# Exponential decay of the corrugation of a summed pair potential

## Premises

A molecule at height $z>0$ interacts with each atom of a rigid lattice through the 12-6 potential

$$u(r)=4\varepsilon\left[\left(\frac{\sigma}{r}\right)^{12}-\left(\frac{\sigma}{r}\right)^{6}\right],\tag{1}$$

and the pair energies add. The *corrugation* is the part of this sum that varies with the lateral position of the molecule.

In our model of SiH₄ on unreconstructed Ge(100), the molecule is one spherical centre and the solid is a stack of square layers of side $a$ in the diamond arrangement. We assume $\varepsilon$ = 15 meV, $\sigma$ = 0.38 nm and $a$ = 0.4 nm, so all numbers below belong to the model. Throughout, $g=2\pi/a$.

## The smallest model: a row with one site per cell

Place atoms at $x=la$, with $l$ running over all integers, and let $z$ be the distance of the molecule from this row. Define

$$S_n(x,z)=\sum_{l=-\infty}^{\infty}\frac{1}{[(x-la)^2+z^2]^n}.$$

The row potential is then $U=4\varepsilon(\sigma^{12}S_6-\sigma^6S_3)$.

Each $S_n$ has period $a$ and expands in the waves $e^{imgx}$ with integer $m$. In a Fourier coefficient, the sum over atoms joins the integrals over one cell into a single integral over the whole line. For $n=1$,

$$\frac1a\int_{-\infty}^{\infty}\frac{e^{-imgx}}{x^2+z^2}\,dx=\frac{\pi}{az}\,e^{-|m|gz},\tag{2}$$

where the contour is closed around the pole at $x=-iz$ for $m\ge0$ and at $x=iz$ for $m<0$. The Fourier series is geometric and sums to

$$S_1=\frac{\pi}{az}\left[1+2\sum_{m=1}^{\infty}e^{-mgz}\cos mgx\right]=\frac{\pi}{az}\,\frac{\sinh gz}{\cosh gz-\cos gx}.\tag{3}$$

The contrast between a position above an atom and one midway between atoms is therefore

$$\frac{S_1(0,z)-S_1(a/2,z)}{S_1(0,z)+S_1(a/2,z)}=\frac{1}{\cosh gz}.$$

Every term of the sum is algebraic in $z$, yet the contrast decays exponentially. The exponent is the wave number of the harmonic multiplied by the distance of the pole from the real axis.

Higher powers follow by differentiating term by term, which uniform convergence permits at $z>0$:

$$S_{n+1}=-\frac{1}{2nz}\frac{\partial S_n}{\partial z}.\tag{4}$$

Equations (3) and (4) give $U$ in closed form. Applied to (2), each differentiation changes the prefactor and keeps the exponential. With $t=|m|gz$, the $m$th amplitude of $S_n$ is

$$\frac{\pi\,\theta_{n-1}(t)\,e^{-t}}{2^{n-1}(n-1)!\,a\,z^{2n-1}},\qquad \theta_0=1,\qquad \theta_n=(t+2n-1)\,\theta_{n-1}-t\,\frac{d\theta_{n-1}}{dt}.\tag{5}$$

The two polynomials needed for (1) are

$$\theta_2=t^2+3t+3,\qquad \theta_5=t^5+15t^4+105t^3+420t^2+945t+945,$$

and the amplitudes of the 12-6 row become

$$U_m(z)=\frac{\pi\varepsilon}{a}\,e^{-t}\left[\frac{\sigma^{12}\,\theta_5(t)}{960\,z^{11}}-\frac{\sigma^6\,\theta_2(t)}{2z^5}\right].\tag{6}$$

At $z=\sigma$ the mean is $U_0$ = −23.1 meV, and the first two harmonics are $U_1$ = 5.17 meV and $U_2$ = 0.217 meV. Even harmonics cancel in the difference $U(0,z)-U(a/2,z)=4(U_1+U_3+\dots)$, which equals 20.7 meV.

## The general statement

Consider a lattice of dimension $D$ with one atom per cell of size $\Omega$, one atom lying at the origin. For the row, $D=1$ and $\Omega=a$; for a layer, $D=2$ and $\Omega=A$, the cell area. With lateral position $\mathbf R$ and reciprocal lattice vectors $\mathbf G$ of length $G$, the layer potential is

$$V(\mathbf R,z)=\sum_{\mathbf G}V_G(z)\,e^{i\mathbf G\cdot\mathbf R},\qquad V_G(z)=\frac1A\int d^2R\;e^{-i\mathbf G\cdot\mathbf R}\,u\!\left(\sqrt{R^2+z^2}\right).$$

Write each inverse power as a superposition of Gaussians:

$$\frac{1}{(R^2+z^2)^n}=\frac{1}{\Gamma(n)}\int_0^\infty\lambda^{n-1}e^{-\lambda(R^2+z^2)}\,d\lambda.$$

The $D$-dimensional transform of $e^{-\lambda R^2}$ is $(\pi/\lambda)^{D/2}e^{-G^2/4\lambda}$. For $\nu=n-D/2>0$, the amplitude of the summed power $r^{-2n}$ is thus

$$c_n(G,z)=\frac{\pi^{D/2}}{\Omega\,\Gamma(n)}\int_0^\infty\lambda^{\nu-1}e^{-\lambda z^2-G^2/4\lambda}\,d\lambda=\frac{2\pi^{D/2}}{\Omega\,\Gamma(n)}\left(\frac{G}{2z}\right)^{\nu}K_\nu(Gz),\tag{7}$$

where $K_\nu$ is the modified Bessel function of the second kind. At $G=0$ the integral equals $\Gamma(\nu)/z^{2\nu}$. Taking $D=2$ with $n=6$ and $n=3$ gives, for $G\neq0$,

$$V_G(z)=\frac{2\pi\varepsilon}{A}\left[\frac{\sigma^{12}}{30}\left(\frac{G}{2z}\right)^5K_5(Gz)-2\sigma^6\left(\frac{G}{2z}\right)^2K_2(Gz)\right],\tag{8}$$

and for the lateral mean

$$V_0(z)=\frac{2\pi\varepsilon}{A}\left[\frac{2\sigma^{12}}{5z^{10}}-\frac{\sigma^6}{z^4}\right].\tag{9}$$

At large argument $K_\nu(t)\sim\sqrt{\pi/2t}\,e^{-t}$. The repulsive term of (8) therefore decays as $z^{-11/2}e^{-Gz}$ and the attractive term as $z^{-5/2}e^{-Gz}$, so that

$$V_G(z)\sim-\frac{4\pi\varepsilon\sigma^6}{A}\left(\frac{G}{2z}\right)^2\sqrt{\frac{\pi}{2Gz}}\;e^{-Gz}\qquad(z\to\infty).\tag{10}$$

The row amplitudes (6) have the same exponential, with $G=|m|g$ and the powers $z^{-6}$ and $z^{-3}$. For both the row and the square layer the shortest nonzero reciprocal vector has length $g$, which gives the asymptotic decay length $1/g$ = 0.0637 nm, independent of $\varepsilon$ and $\sigma$.

## Row and layer compared

Dividing (7) by its value at $G=0$ leaves a function of $t=Gz$:

$$f_\nu(t)=\frac{2}{\Gamma(\nu)}\left(\frac t2\right)^\nu K_\nu(t).$$

For the row the orders are half-integers, and $f_{1/2}=e^{-t}$, $f_{5/2}=\theta_2e^{-t}/3$ and $f_{11/2}=\theta_5e^{-t}/945$ reproduce (5). Passing from row to layer lowers $\nu$ by one half. The table lists $f_\nu(gz)$, the first harmonic relative to the mean.

| $z/a$ | row, $r^{-2}$ | row, $r^{-6}$ | layer, $r^{-6}$ | row, $r^{-12}$ | layer, $r^{-12}$ |
|---|---|---|---|---|---|
| 1 | 0.00187 | 0.0382 | 0.0243 | 0.163 | 0.140 |
| 2 | 3.49 × 10⁻⁶ | 2.31 × 10⁻⁴ | 1.12 × 10⁻⁴ | 0.00360 | 0.00257 |
| 3 | 6.51 × 10⁻⁹ | 9.01 × 10⁻⁷ | 3.68 × 10⁻⁷ | 3.55 × 10⁻⁵ | 2.20 × 10⁻⁵ |

At each listed height the steeper power retains the larger relative corrugation.

The identity $d(t^{-\nu}K_\nu)/dt=-t^{-\nu}K_{\nu+1}$ gives the decay rate at finite height:

$$-\frac{\partial\ln c_n}{\partial z}=G\,\frac{K_{\nu+1}(Gz)}{K_\nu(Gz)}>G.\tag{11}$$

The inequality holds because $K_\nu(t)=\int_0^\infty e^{-t\cosh\xi}\cosh\nu\xi\,d\xi$ increases with $\nu\ge0$. Each of the two terms in (8) thus falls faster than $e^{-Gz}$ at every height. For $G=g$ and $z=\sigma$, the repulsive and attractive rates are 2.19 and 1.46 times $g$. Their difference in (8), $V_g$, passes from positive to negative at $z$ = 0.453 nm.

## The (100) stack, layer by layer

For one square layer, $A=a^2$ and $\mathbf G=g(h,k)$ with integers $h,k$. The mean (9) has its minimum at $z=\sigma$. Terms with even $h+k$ cancel in the difference between the on-top and hollow positions, leaving

$$V(0,0,z)-V(a/2,a/2,z)=8V_g+16V_{\sqrt5\,g}+8V_{3g}+\dots$$

At $z=\sigma$ the first term is 23.7 meV, and the three terms together give 24.4 meV. Direct summation of (1) over a patch of $21\times21$ atoms gives 24.4 meV.

In the diamond arrangement, layer $j=0,1,2,\dots$ lies at depth $jd$, with $d=a/(2\sqrt2)$. Its lateral shift $\boldsymbol\tau_j$ runs cyclically through $(0,0)$, $(a/2,0)$, $(a/2,a/2)$ and $(0,a/2)$. By additivity, the amplitudes of the stack are

$$W_{\mathbf G}(z)=\sum_{j=0}^{\infty}e^{-i\mathbf G\cdot\boldsymbol\tau_j}\,V_G(z+jd).\tag{12}$$

For a molecule at $z=\sigma$, the first four layers have these amplitudes before the phase factors are applied:

| $j$ | $z+jd$ (nm) | $V_0$ (meV) | $V_g$ (meV) |
|---|---|---|---|
| 0 | 0.380 | −51.0 | 2.96 |
| 1 | 0.521 | −22.6 | −0.0535 |
| 2 | 0.663 | −9.06 | −0.00542 |
| 3 | 0.804 | −4.22 | −4.02 × 10⁻⁴ |

With the Hurwitz function $\zeta(p,y)=\sum_{j\ge0}(j+y)^{-p}$, the mean of the whole stack is

$$W_0(z)=\frac{2\pi\varepsilon}{A}\left[\frac{2\sigma^{12}}{5d^{10}}\,\zeta(10,z/d)-\frac{\sigma^6}{d^4}\,\zeta(4,z/d)\right].$$

It equals −93.0 meV at $z=\sigma$ and tends to $-2\pi\varepsilon\sigma^6/(3Adz^3)$ at large $z$.

For $\mathbf G=(g,0)$ the phase factors in (12) repeat as $+,-,-,+$, and for $\mathbf G=(0,g)$ as $+,+,-,-$. Summing eight layers at $z=\sigma$ gives 3.02 meV and 2.91 meV, respectively. The odd-numbered layers cause this difference between the two directions.

By (11), each term of $V_g$ shrinks from one layer to the next by a factor smaller than $e^{-gd}=e^{-\pi/\sqrt2}$ = 0.108. If $P(z)$ and $Q(z)$ are the magnitudes of the two terms of (8) for the top layer, a geometric series bounds all buried layers together:

$$|W_{\mathbf G}(z)-V_g(z)|<\frac{P(z)+Q(z)}{e^{gd}-1}\qquad(G=g).$$

This bound is 1.01 meV at $z=\sigma$ and itself falls faster than $e^{-gz}$. The first harmonics of the stack therefore decay exponentially, while its mean decays as a power. At $z=\sigma$ the top layer of the model supplies 55% of the mean energy, but gives the first-harmonic amplitudes for $(g,0)$ and $(0,g)$ with errors of 1.9% and 1.6%, respectively.

The height $z$ is varied in the figure at fixed $\varepsilon$ = 15 meV, $\sigma$ = 0.38 nm and $a$ = 0.4 nm, with the magnitudes of the means $W_0$ and $V_0$, the first harmonic $V_g$ and the bound on the buried layers on a logarithmic scale. The means fall slowly and draw apart, whereas $V_g$, after changing sign at $z$ = 0.453 nm, drops by orders of magnitude and approaches the exponential form (10). Except near that zero, the bound lies well below $|V_g|$, so the top layer sets the first harmonics of the stack.

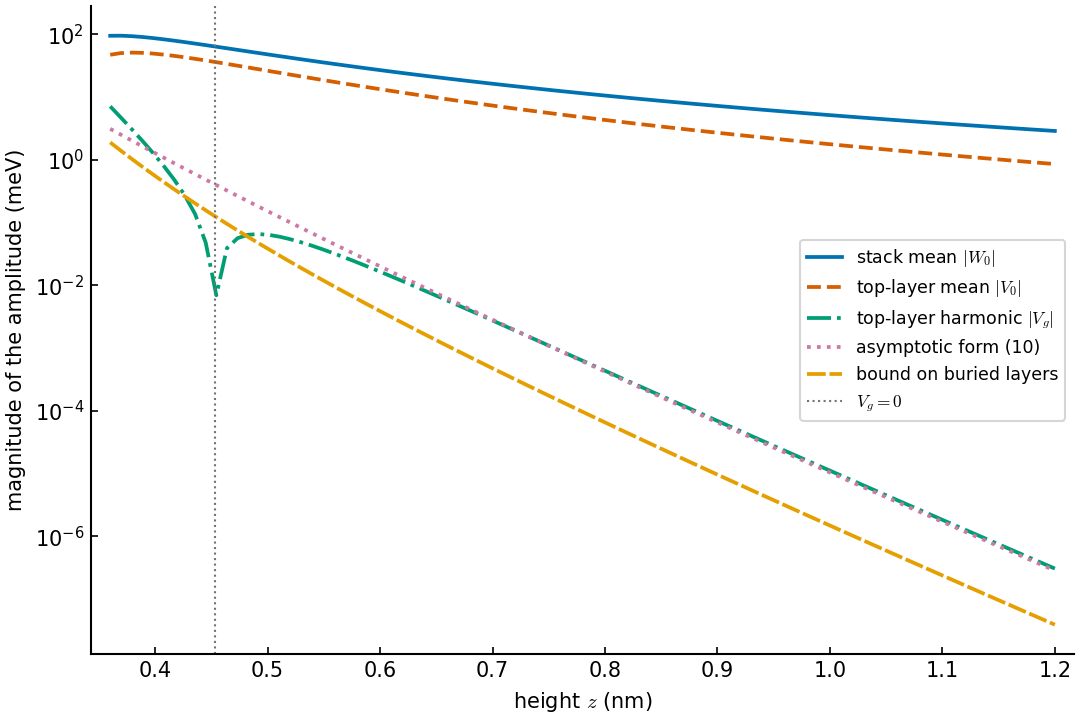

